EXCESS GATE CAPACITANCE OF A SHARP SQUARE CORNER
Solution key

QUESTION

A long body with a sharp right-angled corner faces a parallel, sharp gate corner across an insulator of permittivity ε. The normal gap between facing surfaces is t on both sides of the corner.
(a) Find the capacitance per length in excess of the parallel-plate value of the body faces, by two methods.
(b) State what each method assumes.
(c) Apply the result to a square wire of side a = 10 nm with a gate oxide of thickness t = 1 nm all round.

CONVENTIONS

The gate surfaces are the half-lines y = 0, x ≥ 0 and x = 0, y ≥ 0. The body fills x ≥ t, y ≥ t, so its corner is at (t, t). The gate is at potential 0 and the body at V > 0. Lengths ℓ are measured along a body face from the body corner. Let Q(ℓ) be the charge per length of wire on one body face between the corner and ℓ. The excess is

ΔC = lim (ℓ→∞) 2 [Q(ℓ)/V − εℓ/t].

The prefactor counts the two faces, which are equivalent by reflection in the diagonal x = y.

(a) FIRST DERIVATION: MAPPING THE GAP TO A HALF-PLANE

Step 1. The map.
Write z = x + iy and map the upper half-plane of w onto the gap. Put the gate corner at w = 0 and the far ends of the horizontal and vertical arms at w = 1 and w = −1. Reflection in the diagonal exchanges the arms and becomes w → −w*, where * is complex conjugation. The body corner is unchanged by it, so it lies at w = ∞.

The interior angle is π/2 at the gate corner and zero at each far end. The Schwarz–Christoffel formula gives

dz/dw = κ w^(−1/2) / (1 − w²), with κ a constant.

With w = s², where s lies in the first quadrant,

dz/ds = 2κ/(1 − s⁴) = κ [1/(1 − s²) + 1/(1 + s²)],
z = κ (artanh s + arctan s).

Step 2. The scale.
The diagonal of the gap is s = r e^(iπ/4), 0 < r < ∞, on which 1 − s⁴ = 1 + r⁴. Its length is t√2, hence

t√2 = 2κ ∫₀^∞ dr/(1 + r⁴) = 2κ · π/(2√2), so κ = 2t/π.

Step 3. Length along the body.
The horizontal body face is s > 1. Set u = 1/s, so that u runs from 0 at the corner to 1 at the far end. Passing above the point s = 1 gives artanh s = artanh u + iπ/2, while arctan s = π/2 − arctan u. Therefore

z = t + it + (2t/π)(artanh u − arctan u),
ℓ = (2t/π)(artanh u − arctan u).

Step 4. Charge on the body.
The potential that is 0 for −1 < w < 1 and V on the rest of the real axis is

φ = V {1 − (1/π) arg[(w − 1)/(w + 1)]}.

The flux between two boundary points is the difference of the conjugate function (V/π) ln|(w − 1)/(w + 1)|. Taken from w = ∞ to w = 1/u², it gives Q = εVq with

q = (1/π) ln[(1 + u²)/(1 − u²)].

Step 5. Subtraction.
Since 2 artanh u = ln[(1 + u)/(1 − u)],

2(q − ℓ/t) = (2/π) {ln[(1 + u²)/(1 + u)²] + 2 arctan u}.

The divergent logarithms have cancelled. At u → 1 the brace tends to −ln 2 + π/2, so

ΔC = ε [1 − (2/π) ln 2] = 0.5587 ε.

The gap t has dropped out.

The plot below shows the excess 2(q − ℓ/t) accumulated on the two body faces up to the distance ℓ from the corner; as a function of ℓ/t it is the same curve for every t. It rises most steeply at the corner and has nearly reached its limit ΔC/ε = 0.5587 at ℓ = t, so the excess charge sits within about one gap width of the corner.

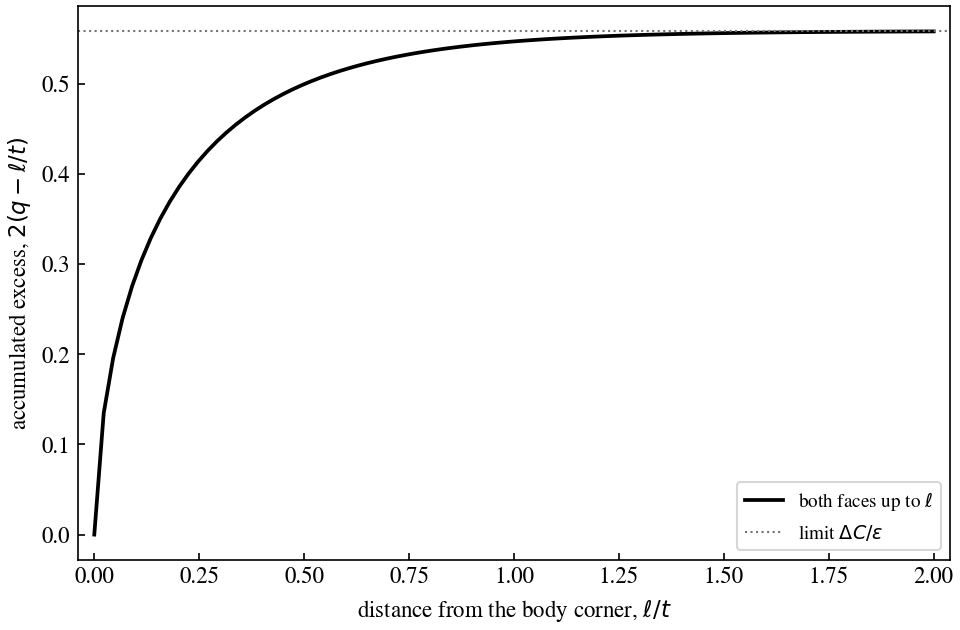

(a) SECOND DERIVATION: FIELD DIRECTION IN FLUX COORDINATES

Step 1. Coordinates.
Let p = φ/V and let q be its harmonic conjugate, chosen so that ζ = q + ip is analytic in z, with q = 0 on the diagonal. The diagonal is a field line by symmetry. In the far horizontal arm p = y/t, so q increases with x at the rate 1/t. In the far vertical arm p = x/t, so q decreases with y at the rate 1/t.

The maximum principle gives 0 < p < 1 in the gap. By Hopf's lemma the normal field does not vanish on the straight faces, so q is monotonic along each electrode. The boundary of the gap thus goes one-to-one onto the boundary of the strip 0 < p < 1, and by the argument principle the interior does so too. Hence dz/dζ has no zero in the strip, and we may write

dz/dζ = t h e^(iα), with ln h + iα analytic in ζ.

Here α is the direction of increasing q, and the field strength is V/(th).

Step 2. Boundary values.
Along both electrodes q increases downwards in the vertical arm and to the right in the horizontal arm. Thus α = −π/2 for q < 0 and α = 0 for q > 0, on p = 0 and on p = 1. The function β = α + π/4 is harmonic and has the boundary values (π/4) sgn q on both edges.

Step 3. Solution in the strip.
From sgn q = (2/π) ∫₀^∞ sin(kq)/k dk,

β = ½ ∫₀^∞ [sin(kq)/k] cosh[k(p − ½)]/cosh(k/2) dk.

The angle is bounded, because dz/dζ follows a power law at each corner and tends to a constant at each far end. A bounded harmonic function in the strip is fixed by these boundary values, so this is the required β. The Cauchy–Riemann relations ∂(ln h)/∂q = ∂β/∂p and ∂(ln h)/∂p = −∂β/∂q give

ln h = −½ ∫₀^∞ [cos(kq)/k] sinh[k(p − ½)]/cosh(k/2) dk.

The additive constant is zero, because h → 1 in the uniform field of the far arms.

Step 4. Field on the body.
On the body p = 1, and

ln h = −½ ∫₀^∞ cos(kq) tanh(k/2)/k dk.

Insert the expansion

tanh(k/2)/k = Σ 4/[k² + (2n + 1)²π²], n = 0, 1, 2, …

Its partial sums converge in mean square, so the cosine transform may be taken term by term. For q > 0 the integral equals

2 Σ e^(−(2n+1)πq)/(2n + 1) = ln coth(πq/2).

Hence h = √tanh(πq/2) on the body.

Step 5. Excess charge.
An element dq of a body face carries the charge εV dq and has the length dℓ = th dq. Therefore

ΔC/ε = 2 ∫₀^∞ [1 − √tanh(πq/2)] dq.

Substitute v² = tanh(πq/2), so that dq = (4/π) v dv/(1 − v⁴):

ΔC/ε = (8/π) ∫₀¹ v dv/[(1 + v)(1 + v²)]
= (4/π) ∫₀¹ [(1 + v)/(1 + v²) − 1/(1 + v)] dv
= (4/π) [π/4 + ½ ln 2 − ln 2]
= 1 − (2/π) ln 2.

This agrees with the first derivation.

(b) WHAT EACH ROUTE ASSUMES

Both routes assume a cross-section that does not vary along the wire, a constant ε, no charge in the insulator, equipotential electrode surfaces, sharp corners, equal gaps on the two sides and faces that extend to infinity. Both use the fact that a harmonic function and its conjugate form an analytic function.

The first route also assumes the Schwarz–Christoffel formula for a polygon with vertices at infinity. Equal gaps enter through the reflection that places the body corner at w = ∞.

The second route uses no polygon formula. It assumes instead that the field becomes uniform far along each arm and that the field angle is bounded. Equal gaps enter through the diagonal field line, which puts both angle steps at q = 0.

(c) SQUARE WIRE

Take a model wire whose surface is an equipotential, with an oxide of assumed relative permittivity 4. Give each corner the two adjoining half-faces, and take the isolated-corner excess for each of the four corners. The capacitance per length is then

C = ε (4a/t + 4 [1 − (2/π) ln 2]).

Contribution | Value
Four body faces, 4εa/t | 1.42 × 10⁻⁹ F/m
One corner, ΔC | 1.98 × 10⁻¹¹ F/m
Four corners, 4ΔC | 7.92 × 10⁻¹¹ F/m
Total | 1.50 × 10⁻⁹ F/m

The corners add the fraction (t/a)[1 − (2/π) ln 2] = 5.59 % to the face value. At fixed a this fraction is proportional to t, because the face term falls as 1/t while the corner term stays fixed.

The isolated-corner solution also gives the body field at the distance a/2 from a single corner. From the first derivation, dq/du = (4/π) u/(1 − u⁴) and dℓ/du = (4t/π) u²/(1 − u⁴), so the body field is V dq/dℓ = V/(tu). Solving ℓ(u) = a/2 for u gives a field that exceeds V/t by the fraction 1/u − 1 = 6.3 × 10⁻⁸.

ANSWER

ΔC = ε [1 − (2/π) ln 2] = 0.5587 ε per length for each corner, independent of t. For the model wire the total is C = 1.50 × 10⁻⁹ F/m.